# Appendix A. Functions of a 2×2 Hamiltonian

## A.1 Conventions and statement

The spin one-half operators are $\mathbf S=\hbar\boldsymbol\sigma/2$. In the basis $|\uparrow\rangle,|\downarrow\rangle$ of eigenstates of $S_z$ the Pauli matrices are

$$\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad \sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad \sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

A scalar in a matrix equation stands for that multiple of the unit matrix. Multiplying the matrices in pairs gives the anticommutation relations

$$\sigma_j\sigma_k+\sigma_k\sigma_j=2\delta_{jk}. \tag{A1}$$

The unit matrix and the three Pauli matrices are linearly independent, so they span the complex 2×2 matrices. Since $\operatorname{tr}\sigma_j=0$ and $\operatorname{tr}\sigma_j\sigma_k=2\delta_{jk}$, every such matrix has the unique expansion

$$H=a_0+\mathbf a\cdot\boldsymbol\sigma,\qquad a_0=\tfrac12\operatorname{tr}H,\qquad a_j=\tfrac12\operatorname{tr}(\sigma_jH). \tag{A2}$$

Hermiticity of $H$ is equivalent to reality of the four coefficients. We define $a^2=a_x^2+a_y^2+a_z^2$, without complex conjugation. For real $\mathbf a$ the root $a$ is taken non-negative; for complex $\mathbf a$ either root may be chosen. We also write $E_\pm=a_0\pm a$ and, for a scalar function $f$, $f_\pm=f(E_\pm)$.

The result to be proved is that, for $a\neq0$,

$$f(H)=\frac{f(a_0+a)+f(a_0-a)}{2}+\frac{\mathbf a\cdot\boldsymbol\sigma}{a}\,\frac{f(a_0+a)-f(a_0-a)}{2}. \tag{A3}$$

The first derivation defines $f(H)$ through the eigenstates of $H$ and constructs them. The second defines $f(H)$ by a contour integral and uses no eigenvector. Neither takes a step from the other.

## A.2 First derivation: rotation to the eigenbasis

Let $H$ be Hermitian, and let $f$ be defined at its eigenvalues. The matrix $f(H)$ is defined as the operator that has the eigenvectors of $H$ and multiplies each by the value of $f$ at the corresponding eigenvalue. If a unitary matrix $R$ brings $H$ to diagonal form, this definition amounts to applying $f$ to the diagonal entries and transforming back with $R$.

**Direction of the vector.** For $a>0$ the real vector $\mathbf a$ defines a unit vector with polar angle $\theta$ and azimuth $\varphi$,

$$\mathbf n=\mathbf a/a=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta).$$

On the polar axis any value of $\varphi$ may be used. Then $H=a_0+a\,\mathbf n\cdot\boldsymbol\sigma$, with

$$\mathbf n\cdot\boldsymbol\sigma=\begin{pmatrix}\cos\theta&e^{-i\varphi}\sin\theta\\ e^{i\varphi}\sin\theta&-\cos\theta\end{pmatrix}. \tag{A4}$$

This matrix has trace zero and determinant $-1$, so its eigenvalues are $+1$ and $-1$. The term $a_0$ shifts the eigenvalues and leaves the eigenvectors unchanged. The eigenvalues of $H$ are therefore $E_+$ and $E_-$.

**Eigenspinors.** Put $c=\cos(\theta/2)$ and $s=\sin(\theta/2)$, and consider

$$\chi_+=\begin{pmatrix}e^{-i\varphi/2}c\\ e^{i\varphi/2}s\end{pmatrix},\qquad \chi_-=\begin{pmatrix}-e^{-i\varphi/2}s\\ e^{i\varphi/2}c\end{pmatrix}. \tag{A5}$$

Applying (A4) to the first spinor and using the subtraction formulas for the angles $\theta$ and $\theta/2$ gives

$$\mathbf n\cdot\boldsymbol\sigma\,\chi_+=\begin{pmatrix}e^{-i\varphi/2}(c\cos\theta+s\sin\theta)\\ e^{i\varphi/2}(c\sin\theta-s\cos\theta)\end{pmatrix}=\chi_+ .$$

The substitution $\theta\to\theta+\pi$ turns $\chi_+$ into $\chi_-$ and reverses the sign of (A4). Hence $\mathbf n\cdot\boldsymbol\sigma\,\chi_-=-\chi_-$. Both spinors have squared norm $c^2+s^2=1$, and their scalar product is $-cs+sc=0$.

The matrix $R$ with columns $\chi_+$ and $\chi_-$ is thus unitary, and its determinant is one. It satisfies $R\sigma_zR^\dagger=\mathbf n\cdot\boldsymbol\sigma$, so it is a spin rotation that carries the $z$ axis into $\mathbf n$, and $H=R\operatorname{diag}(E_+,E_-)R^\dagger$.

**Transforming back.** By the definition of $f(H)$,

$$f(H)=R\begin{pmatrix}f_+&0\\0&f_-\end{pmatrix}R^\dagger=\begin{pmatrix}f_+c^2+f_-s^2&(f_+-f_-)\,cs\,e^{-i\varphi}\\ (f_+-f_-)\,cs\,e^{i\varphi}&f_+s^2+f_-c^2\end{pmatrix}.$$

The half-angle formulas $c^2=(1+\cos\theta)/2$, $s^2=(1-\cos\theta)/2$ and $cs=(\sin\theta)/2$ separate this into a multiple of the unit matrix and a traceless part:

$$f(H)=\frac{f_++f_-}{2}+\frac{f_+-f_-}{2}\begin{pmatrix}\cos\theta&e^{-i\varphi}\sin\theta\\ e^{i\varphi}\sin\theta&-\cos\theta\end{pmatrix}.$$

By (A4) the last matrix is $\mathbf a\cdot\boldsymbol\sigma/a$, which proves (A3).

Collecting the coefficients of $f_+$ and $f_-$ gives the equivalent form

$$f(H)=f_+P_++f_-P_-,\qquad P_\pm=\chi_\pm\chi_\pm^\dagger=\tfrac12\left(1\pm\mathbf n\cdot\boldsymbol\sigma\right). \tag{A6}$$

A phase factor attached to either spinor cancels in its projector $P_\pm$, so the phases chosen in (A5) do not affect the result. If $a=0$, the real vector $\mathbf a$ vanishes. Every spinor is then an eigenvector with eigenvalue $a_0$, and $f(H)=f(a_0)$.

## A.3 Second derivation: Pauli algebra and Cauchy integral

Now let $a_0$ and $\mathbf a$ be arbitrary complex quantities. The spectrum of $H$ is the set of complex numbers $z$ for which $z-H$ has no inverse. Let $f$ be holomorphic on an open set containing the spectrum, and define

$$f(H)=\frac{1}{2\pi i}\oint_C f(z)\,G(z)\,dz,\qquad G(z)=(z-H)^{-1}. \tag{A7}$$

The contour $C$ consists of one small counterclockwise circle around each distinct point of the spectrum. The closed discs bounded by these circles are disjoint and lie in the domain of $f$.

**Inverse from the algebra.** The product $a_ja_k$ is symmetric in its indices, so (A1) gives

$$(\mathbf a\cdot\boldsymbol\sigma)^2=\tfrac12\sum_{j,k}a_ja_k\,(\sigma_j\sigma_k+\sigma_k\sigma_j)=a^2. \tag{A8}$$

With $w=z-a_0$ we have $z-H=w-\mathbf a\cdot\boldsymbol\sigma$, and therefore

$$(w-\mathbf a\cdot\boldsymbol\sigma)(w+\mathbf a\cdot\boldsymbol\sigma)=w^2-a^2=(z-E_+)(z-E_-).$$

The two factors on the left commute. Wherever the right side is nonzero, division by it yields the inverse,

$$G(z)=\frac{z-a_0+\mathbf a\cdot\boldsymbol\sigma}{(z-a_0)^2-a^2}. \tag{A9}$$

At $z=E_\pm$ there is no inverse. For $\mathbf a\neq0$ the matrix $z-H$ there annihilates the nonzero matrix $w+\mathbf a\cdot\boldsymbol\sigma$, and for $\mathbf a=0$ it is itself zero. The spectrum thus consists of $E_+$ and $E_-$.

**The definition reproduces powers.** Let $M_n$ be the integral (A7) for $f(z)=z^n$, with $n=0,1,2,\dots$ For $n=0$, Cauchy's theorem allows $C$ to be replaced by a circle of arbitrarily large radius. On that circle (A9) gives $G=1/z+O(z^{-2})$, so $M_0=1$. Next, multiply the identity $zG=1+HG$ by $z^n$ and integrate. The integral of $z^n$ around a closed contour vanishes, which leaves $M_{n+1}=HM_n$. By induction $M_n=H^n$.

Definition (A7) therefore agrees with direct substitution of $H$ into any polynomial. If $f$ is given by a power series that converges in a disc containing $E_\pm$, the circles can be drawn inside that disc, where the series converges uniformly on them. Term-by-term integration then shows that the same series in $H$ converges to (A7).

**Reduction to two scalar integrals.** The matrix $\mathbf a\cdot\boldsymbol\sigma$ in (A9) does not depend on $z$ and can be taken outside the integral. Thus $f(H)=A+B\,\mathbf a\cdot\boldsymbol\sigma$, with

$$A=\frac{1}{2\pi i}\oint_C\frac{(z-a_0)f(z)\,dz}{(z-E_+)(z-E_-)},\qquad B=\frac{1}{2\pi i}\oint_C\frac{f(z)\,dz}{(z-E_+)(z-E_-)}. \tag{A10}$$

For $a\neq0$ the two zeros of the denominator are simple and separated by $E_+-E_-=2a$. The factor $z-a_0$ equals $+a$ at the first and $-a$ at the second. The residue theorem gives

$$A=\frac{af_+}{2a}+\frac{-af_-}{-2a}=\frac{f_++f_-}{2},\qquad B=\frac{f_+}{2a}+\frac{f_-}{-2a}=\frac{f_+-f_-}{2a}.$$

These are the coefficients in (A3), which is now proved for complex $a_0$ and $\mathbf a$. Replacing $a$ by $-a$ exchanges $f_+$ and $f_-$ and leaves $A$ and $B$ unchanged, so the choice of square root has no effect.

**Coincident poles.** For $a=0$ the denominator in (A10) is $(z-a_0)^2$. Cauchy's formulas for a function and its first derivative give $A=f(a_0)$ and $B=f'(a_0)$, so

$$f(H)=f(a_0)+f'(a_0)\,\mathbf a\cdot\boldsymbol\sigma\qquad(a^2=0). \tag{A11}$$

The mean $(f_++f_-)/2$ tends to $f(a_0)$ as $a\to0$, and the difference quotient $(f_+-f_-)/2a$ tends to $f'(a_0)$. Equation (A11) is therefore also the limit of (A3).

## A.4 What each route assumes

**The rotation route** assumes that $H$ is Hermitian. This premise enters when $\mathbf a$ is described by a real length and two real angles, and it makes $R$ unitary and $P_\pm$ orthogonal projectors. Of $f$ the route requires the two values $f_\pm$ and no continuity or differentiability. It applies as it stands to a step function or to a function given as a table on the spectrum. It also shows that $f(H)$ is Hermitian when both values are real, and unitary when both have modulus one.

**The contour route** assumes that $f$ is holomorphic near $E_+$ and $E_-$. This premise enters through the residue theorem. The domain need not be connected, so a branch cut or a pole of $f$ may lie between the two points. Of $H$ the route requires the relation (A8), with no condition of Hermiticity.

The size of the matrices does not enter (A8)–(A10). Equation (A3) therefore holds with the Pauli matrices replaced by any set of mutually anticommuting matrices whose squares are one. The 4×4 matrices $\sigma_z\otimes1$, $\sigma_x\otimes\sigma_x$, $\sigma_x\otimes\sigma_y$ and $\sigma_x\otimes\sigma_z$ form such a set.

| | Rotation route | Contour route |
|---|---|---|
| Coefficients $a_0,\mathbf a$ | real | complex |
| Function $f$ | defined at $E_\pm$ | holomorphic near $E_\pm$ |
| Definition of $f(H)$ | action on eigenvectors | integral (A7) |
| Property of $\boldsymbol\sigma$ used | explicit 2×2 form | relations (A1) |
| Case $a=0$ | $f(a_0)$ | equation (A11) |

**Agreement of the definitions.** Where both sets of premises hold, both routes end in (A3), so they define the same matrix. More generally, for Hermitian $H$ with $a>0$ and any $f$, the linear polynomial

$$p(z)=\frac{f_++f_-}{2}+(z-a_0)\,\frac{f_+-f_-}{2a}$$

takes the values $f_\pm$ at $E_\pm$. The rotation route applied to $f$ then gives the same matrix as the contour route applied to $p$.

The rotation route cannot be extended to every complex $H$, because a complex vector can have $a^2=0$ without vanishing. For $a_0=0$ and $\mathbf a=(1,i,0)/2$,

$$H=\begin{pmatrix}0&1\\0&0\end{pmatrix}.$$

The functions $f(z)=z$ and $f(z)=0$ agree on the spectrum, which is the single point zero, yet they give the different matrices $H$ and $0$. The values on the spectrum do not determine $f(H)$ here, and the derivative in (A11) supplies the missing information.

**The shared premise.** Both routes rest on a spectrum of at most two points. For spin one, with $\mathbf J=\mathbf S/\hbar$ and a real unit vector $\mathbf n$, the operator $K=\mathbf n\cdot\mathbf J$ has the three eigenvalues $1,0,-1$. Its square is not the unit matrix, so the counterpart of (A8) is lost. For real $a_0$ and $a$, and with $f_0=f(a_0)$, the definition of Section A.2 gives instead

$$f(a_0+aK)=f_0+\frac{f_+-f_-}{2}\,K+\frac{f_+-2f_0+f_-}{2}\,K^2 ,$$

as is verified by applying both sides to each of the three eigenvectors of $K$.

## A.5 Resolvent and Rabi probability

**Resolvent.** For Hermitian $H$ take $f(x)=1/(z-x)$ with $z\neq E_\pm$. Then $f_\pm=1/(w\mp a)$, where again $w=z-a_0$, and

$$\frac{f_++f_-}{2}=\frac{w}{w^2-a^2},\qquad \frac{f_+-f_-}{2}=\frac{a}{w^2-a^2}.$$

Insertion into (A3) and (A6) gives

$$G(z)=\frac{z-a_0+\mathbf a\cdot\boldsymbol\sigma}{(z-a_0)^2-a^2}=\frac{P_+}{z-E_+}+\frac{P_-}{z-E_-}. \tag{A12}$$

The rotation route thus yields as a consequence the formula (A9) with which the contour route began. The residues of the resolvent are the projectors on the two eigenstates.

**Propagator.** For time-independent $H$ take $f(x)=e^{-ixt/\hbar}$. Equation (A3) becomes

$$U(t)=e^{-ia_0t/\hbar}\left[\cos\frac{at}{\hbar}-i\,\frac{\mathbf a\cdot\boldsymbol\sigma}{a}\sin\frac{at}{\hbar}\right]. \tag{A13}$$

Consider a spin with level splitting $\hbar\omega_0$, driven by a transverse field that rotates at angular frequency $\omega$ with coupling $\Omega>0$:

$$H_{\rm lab}(t)=\tfrac12\hbar\left[\omega_0\sigma_z+\Omega\,(\sigma_x\cos\omega t+\sigma_y\sin\omega t)\right].$$

Write the state as $V(t)\psi(t)$ with $V=\operatorname{diag}(e^{-i\omega t/2},e^{i\omega t/2})$. Since $V\sigma_xV^\dagger=\sigma_x\cos\omega t+\sigma_y\sin\omega t$, the spinor $\psi$ evolves with the constant Hamiltonian

$$H=V^\dagger H_{\rm lab}V-i\hbar V^\dagger\dot V=\tfrac12\hbar\,(\Delta\,\sigma_z+\Omega\,\sigma_x),\qquad \Delta=\omega_0-\omega .$$

Here $a_0=0$ and $a=\hbar W/2$, with $W^2=\Omega^2+\Delta^2$. Both off-diagonal elements of (A13) equal $-i(\Omega/W)\sin(Wt/2)$. The matrix $V$ is diagonal and unitary, so the populations are the same in the two frames. A spin prepared in either basis state is found in the other with the Rabi probability

$$P(t)=\frac{\Omega^2}{W^2}\,\sin^2\frac{Wt}{2}. \tag{A14}$$

The first maximum occurs at $t=\pi/W$. Its height is one at resonance and one half at $|\Delta|=\Omega$.

**A case for the contour route.** Let amplitude be lost from $|\uparrow\rangle$ through an added term $-i\hbar\Gamma(1+\sigma_z)/4$, with $\Gamma>0$. At resonance $a_0=-i\hbar\Gamma/4$ and $\mathbf a=(\hbar\Omega/2,\,0,\,-i\hbar\Gamma/4)$. For $\Gamma=2\Omega$ this vector is nonzero while $a^2=0$, so (A11) applies:

$$U(t)=e^{-\Omega t/2}\left(1-\frac{it}{\hbar}\,\mathbf a\cdot\boldsymbol\sigma\right).$$

A spin prepared in $|\downarrow\rangle$ is then found in $|\uparrow\rangle$ with probability $(\Omega t/2)^2e^{-\Omega t}$, which has a single maximum and does not oscillate.

## A.6 Nambu Green function in a model of superconducting aluminium

**Model.** Take electrons with band energies $\xi_{\mathbf k}=\xi_{-\mathbf k}$, measured from the chemical potential, and a constant density of states $N_0$ per spin. Define the pair operators $b_{\mathbf k}=c_{-\mathbf k\downarrow}c_{\mathbf k\uparrow}$. An attraction $-g\sum b_{\mathbf k}^\dagger b_{\mathbf k'}$, with $g>0$, acts within the shell $|\xi|<\epsilon_D$. In the BCS mean-field approximation it is replaced, up to a constant, by $\Delta_0\sum(b_{\mathbf k}^\dagger+b_{\mathbf k})$, where

$$\Delta_0=-g\sum_{\mathbf k}\langle b_{\mathbf k}\rangle . \tag{A15}$$

The sums run over the shell. The phase of the electron operators is chosen to make the gap $\Delta_0$ real and positive.

Introduce the Nambu spinor $\Psi$ with components $\Psi_1=c_{\mathbf k\uparrow}$ and $\Psi_2=c^\dagger_{-\mathbf k\downarrow}$, which obey the fermion anticommutation relations. Each $\mathbf k$ in the shell contributes, apart from a constant, $\Psi^\dagger H\Psi$ with

$$H=\xi\,\tau_z+\Delta_0\,\tau_x .$$

The $\tau_j$ are Pauli matrices in the space of these two components. This is (A2) with $a_0=0$, $\mathbf a=(\Delta_0,0,\xi)$ and $a=E=\sqrt{\xi^2+\Delta_0^2}$.

**Green function.** The Heisenberg equation $i\hbar\dot\Psi=H\Psi$ has the solution $\Psi(t)=U(t)\Psi(0)$. The retarded function, defined as $-(i/\hbar)\langle\{\Psi_i(t),\Psi_j^\dagger(0)\}\rangle$ for $t>0$ and zero before, therefore equals $-(i/\hbar)U_{ij}(t)$ for $t>0$. Multiplying by $e^{izt/\hbar}$ with $\operatorname{Im}z>0$ and integrating over time gives $(z-H)^{-1}$. By (A12),

$$G(z)=\frac{1}{z^2-\xi^2-\Delta_0^2}\begin{pmatrix}z+\xi&\Delta_0\\ \Delta_0&z-\xi\end{pmatrix}. \tag{A16}$$

The elements of the projectors are the coherence factors $u^2=(1+\xi/E)/2$, $v^2=(1-\xi/E)/2$ and $uv=\Delta_0/2E$. In terms of them the normal and anomalous components are

$$G_{11}=\frac{u^2}{z-E}+\frac{v^2}{z+E},\qquad G_{12}=uv\left(\frac{1}{z-E}-\frac{1}{z+E}\right).$$

Comparison with (A5) identifies $u=\cos(\theta/2)$ and $v=\sin(\theta/2)$, where $\cos\theta=\xi/E$ and $\varphi=0$.

At real energy $\epsilon$ the spectral function $-\pi^{-1}\operatorname{Im}G_{11}(\epsilon+i0)$ is $u^2\delta(\epsilon-E)+v^2\delta(\epsilon+E)$. The states at $\xi$ and $-\xi$ have the same $E$, and their weights at either pole add to one. Integration over $\xi$ thus gives the density of states per spin as $N_0|d\xi/dE|$ at $E=|\epsilon|$:

$$N(\epsilon)=\frac{N_0|\epsilon|}{\sqrt{\epsilon^2-\Delta_0^2}}\qquad(\Delta_0<|\epsilon|<\epsilon_D).$$

For $|\epsilon|<\Delta_0<\epsilon_D$ no pole contributes, and $N(\epsilon)=0$.

**Occupations and gap.** The two components of $R^\dagger\Psi$ are independent fermion modes with energies $\pm E$. At temperature $T$ their occupations are $n_F(\pm E)$, where $n_F(x)=1/(e^{x/k_BT}+1)$. Transforming back gives $\langle\Psi_j^\dagger\Psi_i\rangle=[n_F(H)]_{ij}$. The two occupations add to one, and $n_F(E)-n_F(-E)=-\tanh(E/2k_BT)$, so (A3) yields

$$n_F(H)=\frac12-\frac{\xi\,\tau_z+\Delta_0\,\tau_x}{2E}\tanh\frac{E}{2k_BT}. \tag{A17}$$

At $T=0$ this is the projector $P_-$, and the electron occupation is $v^2$. The off-diagonal element of (A17) is $\langle b_{\mathbf k}\rangle=-(\Delta_0/2E)\tanh(E/2k_BT)$. Inserting it into (A15), dividing by $\Delta_0$ and setting $\lambda=gN_0$ gives the gap equation

$$1=\lambda\int_0^{\epsilon_D}\frac{d\xi}{E}\,\tanh\frac{E}{2k_BT}.$$

At $T=0$ the integral equals $\operatorname{arsinh}(\epsilon_D/\Delta_0)$, and hence

$$\Delta_0=\frac{\epsilon_D}{\sinh(1/\lambda)}. \tag{A18}$$

**Pair oscillation.** Let $|0\rangle$ be the state in which both $\mathbf k\uparrow$ and $-\mathbf k\downarrow$ are empty. In the basis $b_{\mathbf k}^\dagger|0\rangle,|0\rangle$ the operator $\Psi^\dagger H\Psi$ has diagonal elements $\xi,-\xi$ and off-diagonal elements $\Delta_0$, so it is represented by $H$ itself. With $\Delta_0$ held fixed, (A14) applies with $\hbar\Omega=2\Delta_0$, $\hbar\Delta=2\xi$ and $\hbar W=2E$. An initially empty pair state is filled at time $t$ with probability

$$P(t)=\frac{\Delta_0^2}{E^2}\,\sin^2\frac{Et}{\hbar}. \tag{A19}$$

The period of this oscillation is $\pi\hbar/E$.

**Numbers.** We set the cutoff to $\epsilon_D=k_B\Theta_D$ and use for aluminium the compiled Debye temperature $\Theta_D$ = 428 K (Wikipedia), which gives $\epsilon_D$ = 36.9 meV. With an assumed coupling $\lambda$ = 0.17, equation (A18) gives a zero-temperature gap $\Delta_0$ = 0.206 meV. This gap and the following values rest on the assumed coupling and are results of the model.

| $\xi/\Delta_0$ | $E$ (meV) | $u^2$ | $v^2$ | $\Delta_0^2/E^2$ | $\pi\hbar/E$ (ps) |
|---|---|---|---|---|---|
| 0 | 0.206 | 1/2 | 1/2 | 1 | 10.1 |
| 1 | 0.291 | 0.854 | 0.146 | 1/2 | 7.11 |
| 2 | 0.460 | 0.947 | 0.0528 | 1/5 | 4.50 |
| 3 | 0.650 | 0.974 | 0.0257 | 1/10 | 3.18 |

Reversing the sign of $\xi$ exchanges $u^2$ and $v^2$ and leaves $E$, the peak probability and the period unchanged. Since $4u^2v^2=\Delta_0^2/E^2$, the peak probability in (A19) is four times the product of the two residues of $G_{11}$. At $\xi=0$ the residues are equal, and the transfer between the empty and the filled pair state is complete.

The crossing of $u^2$ and $v^2$ at $\xi=0$ lies directly below the maximum of the peak probability $4u^2v^2$ in the figure, which shows all three against the band energy for the model gap $\Delta_0$ = 0.206 meV. At the marked energies $\xi=\pm\Delta_0$ the peak probability has fallen to one half. Farther out a single pole of $G_{11}$ carries nearly all the weight, the one at $+E$ for positive $\xi$ and the one at $-E$ for negative $\xi$, and the pair oscillation becomes weak.

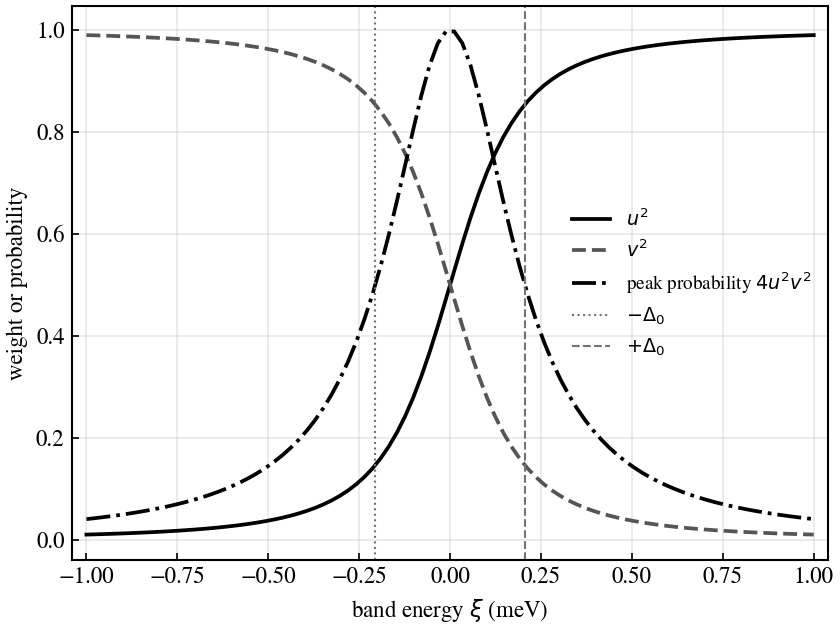

